## Worked problem: precision and best allocation in a bend-count cutback test

### Statement

A silicon photonic chip carries $N$ = 8 single-mode test waveguides. Structure $i$ contains $n_i$ identical quarter-circle bends of centre-line radius $R$ = 5 µm and has its own pair of fibre couplers. Straight sections bring every structure to the same centre-line length $\ell$ = 3 mm. The insertion loss in decibels,

$$y=-10\log_{10}\frac{P_{\rm out}}{P_{\rm in}},$$

is read once for each structure, at one wavelength and polarisation. The bend counts are equally spaced from $n_L$ = 20 to $n_H$ = 300, so the span in bend number is $D=n_H-n_L$ = 280. The readings, made up for this exercise, are:

| Structure $i$ | Bend count $n_i$ | Insertion loss $y_i$ (dB) |
|---|---|---|
| 1 | 20 | 7.39 |
| 2 | 60 | 7.50 |
| 3 | 100 | 8.28 |
| 4 | 140 | 8.93 |
| 5 | 180 | 8.97 |
| 6 | 220 | 9.52 |
| 7 | 260 | 10.33 |
| 8 | 300 | 10.50 |

Use the following model.

- The power transmissions of couplers, straight sections and bends multiply, with no interference between reflections. Each bend, including its junctions, has the same loss $b_{\rm tot}$ in dB. The straight guide has an assumed loss $\alpha$ = 2 dB/cm.
- The coupler pair of structure $i$ has the loss $C+e_i$. The errors $e_i$ are independent, have zero mean, and share one standard deviation, assumed to be $\sigma$ = 0.20 dB whatever the bend count.
- There is no other source of noise, and the bend counts are known without error.

All numerical results belong to this model and these readings.

**(a)** Derive the least-squares estimate of the loss per bend and its standard error, and show that no other unbiased estimate linear in the readings has a smaller variance.

**(b)** Find the standard error in closed form for equally spaced counts, and evaluate the fit.

**(c)** For fixed $N$, $n_L$ and $n_H$, find the allocation of bend counts that minimises the standard error.

**(d)** How many structures does each of the two allocations need to reach a standard error of at most $s_*$ = 0.00045 dB per bend over the same span?

**(e)** Allow the loss to have a quadratic dependence on bend count. Compare the two allocations with a third, which has three structures at each end and two at the midpoint.

### Solution

#### (a) The fitted slope and its variance

Since transmissions multiply, losses in decibels add. The bends occupy a length $n_i\pi R/2$ of structure $i$, and the rest is straight. Hence

$$y_i=C+e_i+\alpha\left(\ell-n_i\frac{\pi R}{2}\right)+n_i b_{\rm tot}=A+b\,n_i+e_i, \tag{1}$$

with

$$A=C+\alpha\ell,\qquad b=b_{\rm tot}-\alpha\frac{\pi R}{2}. \tag{2}$$

The slope $b$, in dB per bend, is the excess loss of a bend over a straight guide of the same length. The intercept $A$ is unknown and is fitted together with $b$.

Let a bar denote the mean over the $N$ structures and a hat an estimate. Setting the derivatives of $\sum_i(y_i-A-bn_i)^2$ with respect to $A$ and $b$ to zero gives

$$\sum_i\,(y_i-\hat A-\hat b n_i)=0,\qquad \sum_i n_i\,(y_i-\hat A-\hat b n_i)=0 .$$

The first equation yields $\hat A=\bar y-\hat b\bar n$. Substituting this into the second gives

$$\hat b=\sum_i w_i y_i,\qquad w_i=\frac{n_i-\bar n}{S},\qquad S=\sum_i(n_i-\bar n)^2, \tag{3}$$

provided that at least two counts differ, so that $S>0$. The weights obey

$$\sum_i w_i=0,\qquad \sum_i w_i n_i=1,\qquad \sum_i w_i^2=\frac1S .$$

Inserting (1) into (3) therefore gives $\hat b=b+\sum_i w_ie_i$. The mean coupling loss has dropped out, and because the errors have zero mean the estimate is unbiased. Because they are independent, their variances add with the weights $w_i^2$. The standard error $s_b$, defined as the standard deviation of $\hat b$, is then

$$s_b=\sigma\Big(\sum_i w_i^2\Big)^{1/2}=\frac{\sigma}{\sqrt S}. \tag{4}$$

No assumption on the shape of the error distribution has entered.

Now take any other linear estimate $\sum_i v_iy_i$. It is unbiased for all $A$ and $b$ if and only if $\sum_i v_i=0$ and $\sum_i v_in_i=1$. The differences $d_i=v_i-w_i$ then satisfy $\sum_i d_i=\sum_i d_in_i=0$, which implies $\sum_i d_iw_i=0$. The variance of this estimate is

$$\sigma^2\sum_i v_i^2=\sigma^2\Big(\frac1S+\sum_i d_i^2\Big)\ge\frac{\sigma^2}{S}.$$

The least-squares slope thus has the smallest variance among linear unbiased estimates, and the design problem reduces to making $S$ as large as possible.

#### (b) Equally spaced counts

For $N\ge2$ equally spaced counts the step is $D/(N-1)$, and the counts are $n_L+jD/(N-1)$ with $j=0,\dots,N-1$. The mean of $j$ is $(N-1)/2$, and

$$\sum_{j=0}^{N-1}\Big(j-\frac{N-1}{2}\Big)^2=\frac{(N-1)N(2N-1)}{6}-\frac{N(N-1)^2}{4}=\frac{N(N^2-1)}{12}.$$

Multiplication by the square of the step gives

$$S_{\rm eq}=\frac{N(N+1)}{12(N-1)}\,D^2, \tag{5}$$

and (4) becomes

$$\boxed{\,s_{\rm eq}=\frac{\sigma}{D}\sqrt{\frac{12(N-1)}{N(N+1)}}\,} \tag{6}$$

For the tabulated data, $\bar n$ = 160 bends, $\bar y$ = 8.9275 dB, $S_{\rm eq}$ = 67200 bends², and $\sum_i(n_i-\bar n)y_i$ = 793.6 dB·bends. Equation (3) gives

$\hat b$ = (793.6 dB·bends)/(67200 bends²) = 0.0118 dB per bend,

and the intercept is $\hat A$ = 7.04 dB. The square root in (6) equals 1.080, so

$s_{\rm eq}$ = 1.080 × (0.20 dB)/(280 bends) = 7.72 × 10⁻⁴ dB per bend,

which is 6.5 % of the fitted slope.

One bend has the arc length $\pi R/2$ = 7.85 µm. A straight guide of this length loses $\alpha\pi R/2$ = 0.00157 dB, which exceeds $s_{\rm eq}$. By (2), the estimate of the total loss of one bend is $\hat b_{\rm tot}$ = 0.0134 dB. With $\alpha$ taken as known, it has the same standard error as $\hat b$.

The residuals $r_i=y_i-\hat A-\hat bn_i$ provide a check on the assumed noise. From (1) and (3), $r_i=e_i-\bar e-(\hat b-b)(n_i-\bar n)$, so

$$\sum_i r_i^2=\sum_i e_i^2-N\bar e^{\,2}-S(\hat b-b)^2 .$$

The three terms on the right have the expectations $N\sigma^2$, $\sigma^2$ and $\sigma^2$. For $N>2$, therefore, $\hat\sigma^2=\sum_i r_i^2/(N-2)$ is an unbiased estimate of $\sigma^2$. The readings give $\sum_i r_i^2$ = 0.242 dB² and $\hat\sigma$ = 0.201 dB, against the assumed 0.20 dB.

#### (c) The best allocation

Let $n_c=(n_L+n_H)/2$ be the midpoint of the range. The two identities

$$\sum_i(n_i-n_c)^2=S+N(\bar n-n_c)^2,\qquad (n_i-n_c)^2=\frac{D^2}{4}-(n_i-n_L)(n_H-n_i)$$

combine into

$$S=\frac{ND^2}{4}-\sum_i(n_i-n_L)(n_H-n_i)-N(\bar n-n_c)^2. \tag{7}$$

For counts between $n_L$ and $n_H$, neither subtracted term is negative, so $S\le ND^2/4$. The first vanishes when every count lies at an end of the range, and the second when the mean count lies at the midpoint. For even $N$, both conditions together require $N/2$ structures at each end. The minimum standard error is then

$$\boxed{\,s_{\rm end}=\frac{2\sigma}{D\sqrt N}\qquad(N\text{ even})\,} \tag{8}$$

The weights in (3) are now $\pm2/(ND)$, so $\hat b$ is the difference between the mean losses of the two groups divided by $D$.

For odd $N$ the two conditions cannot both hold. As a function of any one count, $S=\sum_i n_i^2-(\sum_i n_i)^2/N$ is a parabola with second derivative $2(1-1/N)>0$. Moving an interior count to one of the two ends therefore increases $S$, and the maximum has all counts at the ends. With $k$ structures at $n_H$ and $N-k$ at $n_L$, the mean is $\bar n=n_L+kD/N$, and

$$S=(N-k)\Big(\frac{kD}{N}\Big)^2+k\Big(D-\frac{kD}{N}\Big)^2=\frac{k(N-k)}{N}D^2 .$$

For odd $N$ this is largest at $k=(N\pm1)/2$, which gives

$$s_{\rm end}=\frac{2\sigma}{D}\sqrt{\frac{N}{N^2-1}}\qquad(N\text{ odd}). \tag{9}$$

In the present problem the best design has four structures with 20 bends and four with 300 bends. Then $S$ = 156800 bends², and (8) gives

$s_{\rm end}$ = 0.707 × (0.20 dB)/(280 bends) = 5.05 × 10⁻⁴ dB per bend.

For even $N$, (6) and (8) give the variance ratio

$$\frac{s_{\rm eq}^2}{s_{\rm end}^2}=\frac{3(N-1)}{N+1}. \tag{10}$$

It equals 1 at $N=2$, where the designs coincide, and rises towards 3 as $N$ grows. Here it is 2.33, so the end allocation reduces the standard error by a factor of 1.53.

To obtain the same reduction with equal spacing, the span would have to grow by this factor, to about 428 bends. With $n_L$ unchanged, the arcs of the structure with most bends would occupy 3.52 mm, which is more than the available length $\ell$.

Equation (8) rests on $N$ independent coupling errors. If one structure at each end were read $N/2$ times, with its error $e_i$ unchanged between readings, the slope error would remain the difference of two errors divided by $D$. Its standard deviation would be $\sqrt2\,\sigma/D$ = 0.00101 dB per bend, which is larger than $s_{\rm eq}$.

#### (d) Number of structures for the target precision

By (4), the requirement $s_b\le s_*$ is equivalent to $S/D^2\ge q$, where

$$q=\Big(\frac{\sigma}{Ds_*}\Big)^2 .$$

The data give the pure number $q$ = 2.520.

For equal spacing, (5) turns the requirement into

$$N^2-(12q-1)N+12q\ge0 ,$$

and the roots of the left side are

$$N_\pm=\tfrac12\Big[12q-1\pm\sqrt{(12q-1)^2-48q}\,\Big].$$

The lower root, 1.07, lies below the smallest admissible value $N=2$. The upper root is 28.16, so 29 structures are needed. Their step is 10 bends, a whole number as a bend count requires, and (6) gives a standard error of 4.44 × 10⁻⁴ dB per bend.

For any allocation, the bound $S\le ND^2/4$ requires $N\ge4q$ = 10.08, so no design with fewer than 11 structures meets the target. This number is odd, and (9) applies. With 5 structures at one end and 6 at the other, the standard error is 4.33 × 10⁻⁴ dB per bend, which is below $s_*$. The end allocation therefore meets the target with 11 structures, against 29 for equal spacing.

The gap between the standard errors of the two allocations opens from zero at $N=2$ and widens towards a factor of $\sqrt3$, as the figure shows with (6) and (8) drawn for continuous $N$ at $\sigma$ = 0.20 dB and $D$ = 280 bends. Both curves fall only as $N^{-1/2}$ at large $N$, so this modest gap makes a large difference in the number of structures. The end allocation crosses the target $s_*$ at $N$ = 10.08 and equal spacing at $N$ = 28.16, and the vertical lines mark the next whole numbers, 11 and 29.

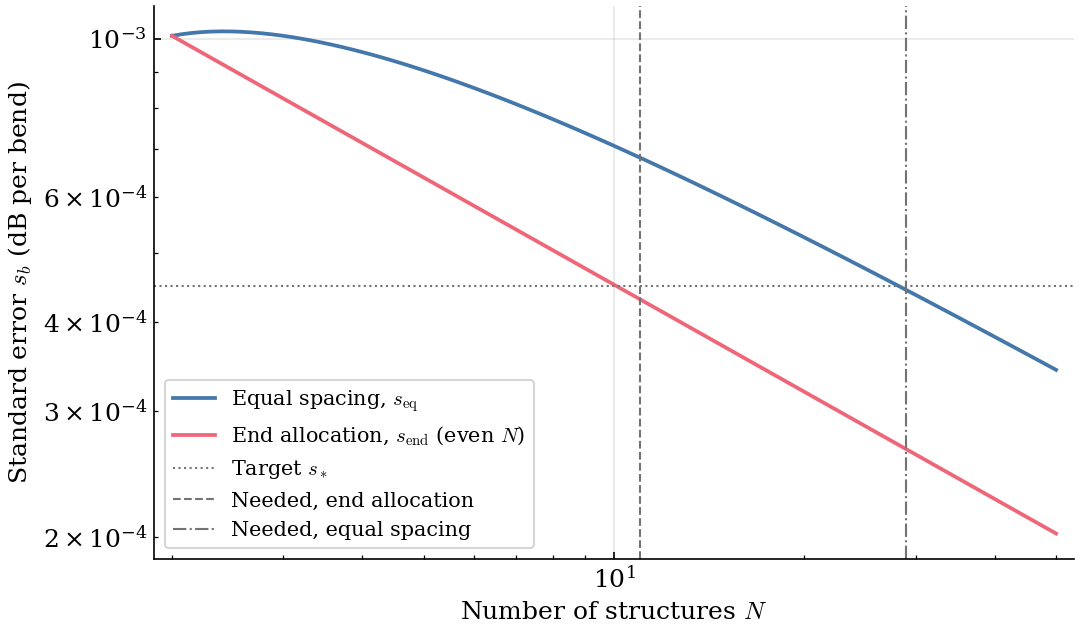

#### (e) Testing for curvature

Relax the premise that each added bend contributes the same loss, and write

$$y_i=A+b\,n_i+h\,g_i+e_i,\qquad g_i=1-u_i^2,\qquad u_i=\frac{2(n_i-n_c)}{D}. \tag{11}$$

Since $g$ vanishes at both ends and equals 1 at the midpoint, $b$ is now the slope of the chord between the ends, that is, the mean excess loss per bend over the span. The parameter $h$, in dB, is the departure from that chord at the midpoint.

For a design symmetric about $n_c$, we have $\bar n=n_c$, $\sum_iu_i=0$ and $\sum_iu_ig_i=0$. The three vectors with components $1$, $n_i-\bar n$ and $g_i-\bar g$ are then mutually orthogonal, and the least-squares equations for their coefficients separate. The slope is still given by (3), is unbiased, and has the standard error (4). The same steps applied to the third vector give

$$\hat h=\frac1G\sum_i(g_i-\bar g)\,y_i,\qquad s_h=\frac{\sigma}{\sqrt G},\qquad G=\sum_i(g_i-\bar g)^2, \tag{12}$$

provided that $G>0$.

**End allocation.** Every $g_i$ is zero. The readings do not depend on $h$, so this design cannot determine it.

**Equal spacing.** The eight values of $u_i$ are $\pm1/7$, $\pm3/7$, $\pm5/7$ and $\pm1$. Summing over them gives $G$ = 1.120.

**Three levels.** Put $m$ structures at the midpoint and $(N-m)/2$ at each end, with $0<m<N$ and $N-m$ even. Then $\bar g=m/N$, and

$$S=\frac{(N-m)D^2}{4},\qquad G=\frac{m(N-m)}{N},$$

so that

$$s_b=\frac{2\sigma}{D\sqrt{N-m}},\qquad s_h=\sigma\sqrt{\frac1m+\frac1{N-m}} . \tag{13}$$

Here $\hat h$ is the mean loss of the midpoint structures minus the mean loss of the end structures. With $m$ = 2 structures at $n_c$ = 160 bends, the three designs compare as follows.

| Allocation of the eight structures | $S$ (bends²) | $s_b$ (dB per bend) | $s_h$ (dB) |
|---|---|---|---|
| Equally spaced | 67200 | 7.72 × 10⁻⁴ | 0.189 |
| Four at each end | 156800 | 5.05 × 10⁻⁴ | not determined |
| Three at each end, two at the midpoint | 117600 | 5.83 × 10⁻⁴ | 0.163 |

Under the linear model (1), four structures at each end give the smallest standard error of the loss per bend. Under the quadratic model (11), moving one structure from each end to the midpoint raises that standard error by 15.5 % and makes $h$ measurable. The resulting three-level design determines both $b$ and $h$ more precisely than eight equally spaced counts.